\section*{Isoelectronic trap: threshold and no-phonon strength}

\textbf{Model.} One electron band of an indirect-gap model crystal, with one attractive site, stands for a trap of the GaP:N kind. The lattice is static and spin is omitted. There are $N\to\infty$ sites. Energies $e(\mathbf k)\ge 0$ are measured from the band minimum, which lies away from $\Gamma$, so $e_\Gamma>0$. With $v=|V|$,
\begin{equation}
H=\sum_{\mathbf k}e(\mathbf k)\,|\mathbf k\rangle\langle\mathbf k|-v\,|0\rangle\langle 0|,\qquad \langle\mathbf k|0\rangle=N^{-1/2}.
\end{equation}
The density of states per site is taken as semi-elliptic, of width $4t$:
\begin{equation}
\rho(e)=\frac{\sqrt{e(4t-e)}}{2\pi t^2},\qquad 0\le e\le 4t.
\end{equation}

\textbf{Bound state.} Projecting $H\varphi=-E_b\varphi$ on $\mathbf k$ gives
\begin{equation}
\varphi_{\mathbf k}=\frac{v\,\varphi(0)}{\sqrt N\,[E_b+e(\mathbf k)]}.
\end{equation}
Summing over $\mathbf k$ to recover $\varphi(0)$ gives
\begin{equation}
1=vF(E_b),\qquad F(E_b)=\int\frac{\rho(e)\,de}{E_b+e}=-G(-E_b).
\end{equation}
$F$ falls steadily from $F(0)$ to zero, so a solution $E_b>0$ requires $v>V_c=1/F(0)=1/|G(0)|$. For the semi-ellipse,
\begin{equation}
F(E_b)=\frac{x-\sqrt{x^2-4t^2}}{2t^2},\qquad x=E_b+2t,
\end{equation}
hence $V_c=t$. For $v>t$ the condition gives $x=v+t^2/v$, that is
\begin{equation}
E_b=\frac{(v-t)^2}{v}.
\end{equation}

\textbf{No-phonon strength.} The trapped electron holds a hole by Coulomb attraction. Let the hole sit at the $\Gamma$ valence maximum, with an envelope $F_h$ that is constant over the extent of $\varphi$ and the same for all $v$. With a $\mathbf k$-independent interband element $p$,
\begin{equation}
M=pF_h\sum_{\mathbf R}\varphi(\mathbf R)=pF_h\sqrt N\,\varphi_\Gamma,\qquad |M|^2=|pF_h|^2\,W,\quad W=N|\varphi_\Gamma|^2.
\end{equation}
Normalisation needs $\int\rho\,(E_b+e)^{-2}de=-F'(E_b)$. Since $F=1/v$ and $dE_b/dv=1-t^2/v^2$, this equals $1/(v^2-t^2)$, so
\begin{equation}
W=\frac{v^2-t^2}{(E_b+e_\Gamma)^2}.
\end{equation}
The zone average of $N|\varphi_{\mathbf k}|^2$ is 1, so $W$ may exceed 1 at a single point.

\textbf{Numbers.} Assumed parameters: $t=1.0$ eV, $e_\Gamma=0.5$ eV, and two trap depths $v$.

\begin{tabular}{lcc}
$v$ (eV) & 1.1 & 1.2\\
$E_b$ (meV) & 9.09 & 33.3\\
$(v-t)^2/t$ (meV) & 10.0 & 40.0\\
$W$ & 0.810 & 1.55\\
$2t(v-t)/e_\Gamma^2$ & 0.800 & 1.60
\end{tabular}

Doubling the excess $v-t$ multiplies $E_b$ by 3.67 and $W$ by 1.91; the leading laws below give 4 and 2.

\textbf{General statement.} Take any band with finite $F(0)$ and $\rho\simeq C\sqrt e$ at its edge, as for quadratic minima in three dimensions. To leading order,
\begin{equation}
F(0)-F(E_b)=E_b\int\frac{\rho(e)\,de}{e(e+E_b)}\simeq\pi C\sqrt{E_b}.
\end{equation}
With $F(E_b)=1/v$ and $-F'\simeq\pi C/(2\sqrt{E_b})$,
\begin{equation}
E_b\simeq\frac{(v-V_c)^2}{(\pi C V_c^2)^2},\qquad
W\simeq\frac{2\sqrt{E_b}}{\pi C\,e_\Gamma^2}\simeq\frac{2(v-V_c)}{(\pi C V_c e_\Gamma)^2}.
\end{equation}
The model has $C=1/(\pi t^{3/2})$ and $V_c=t$, which gives
\begin{equation}
E_b\simeq\frac{(v-t)^2}{t},\qquad W\simeq\frac{2t(v-t)}{e_\Gamma^2},
\end{equation}
the leading terms of its closed forms. Binding thus starts quadratically in the excess depth, and no-phonon strength starts linearly.

The binding energy $E_b/t$ is compared with the no-phonon strength $W$, and each with its leading law, as the excess depth $v-t$ varies on logarithmic axes at fixed $t=1.0$ eV and $e_\Gamma=0.5$ eV. Towards threshold the closed forms merge with the straight lines of the leading laws, and $E_b/t$ falls twice as steeply as $W$. At the deep end of the range both closed forms lie below their leading laws.

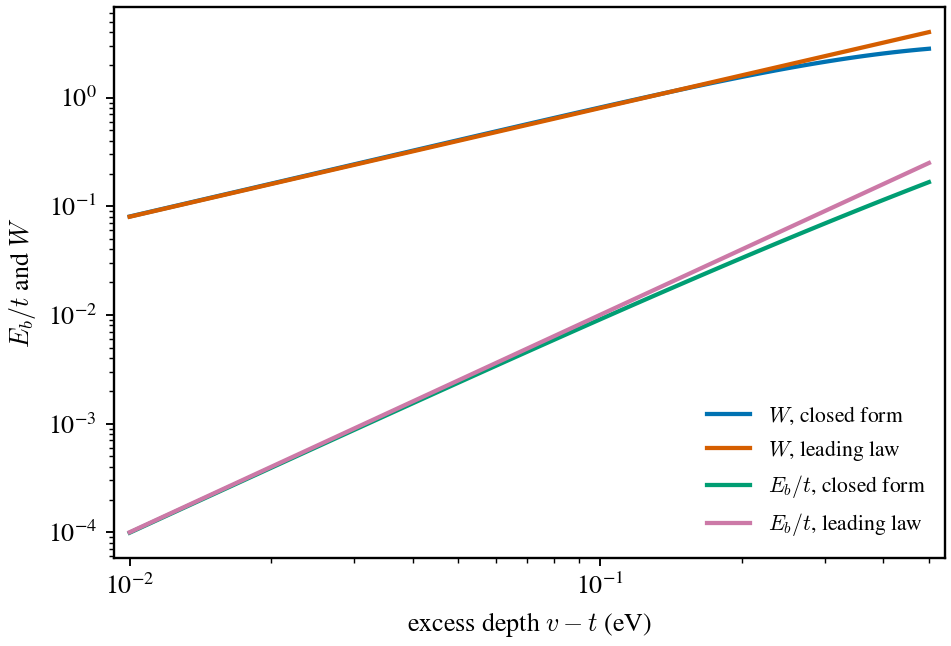

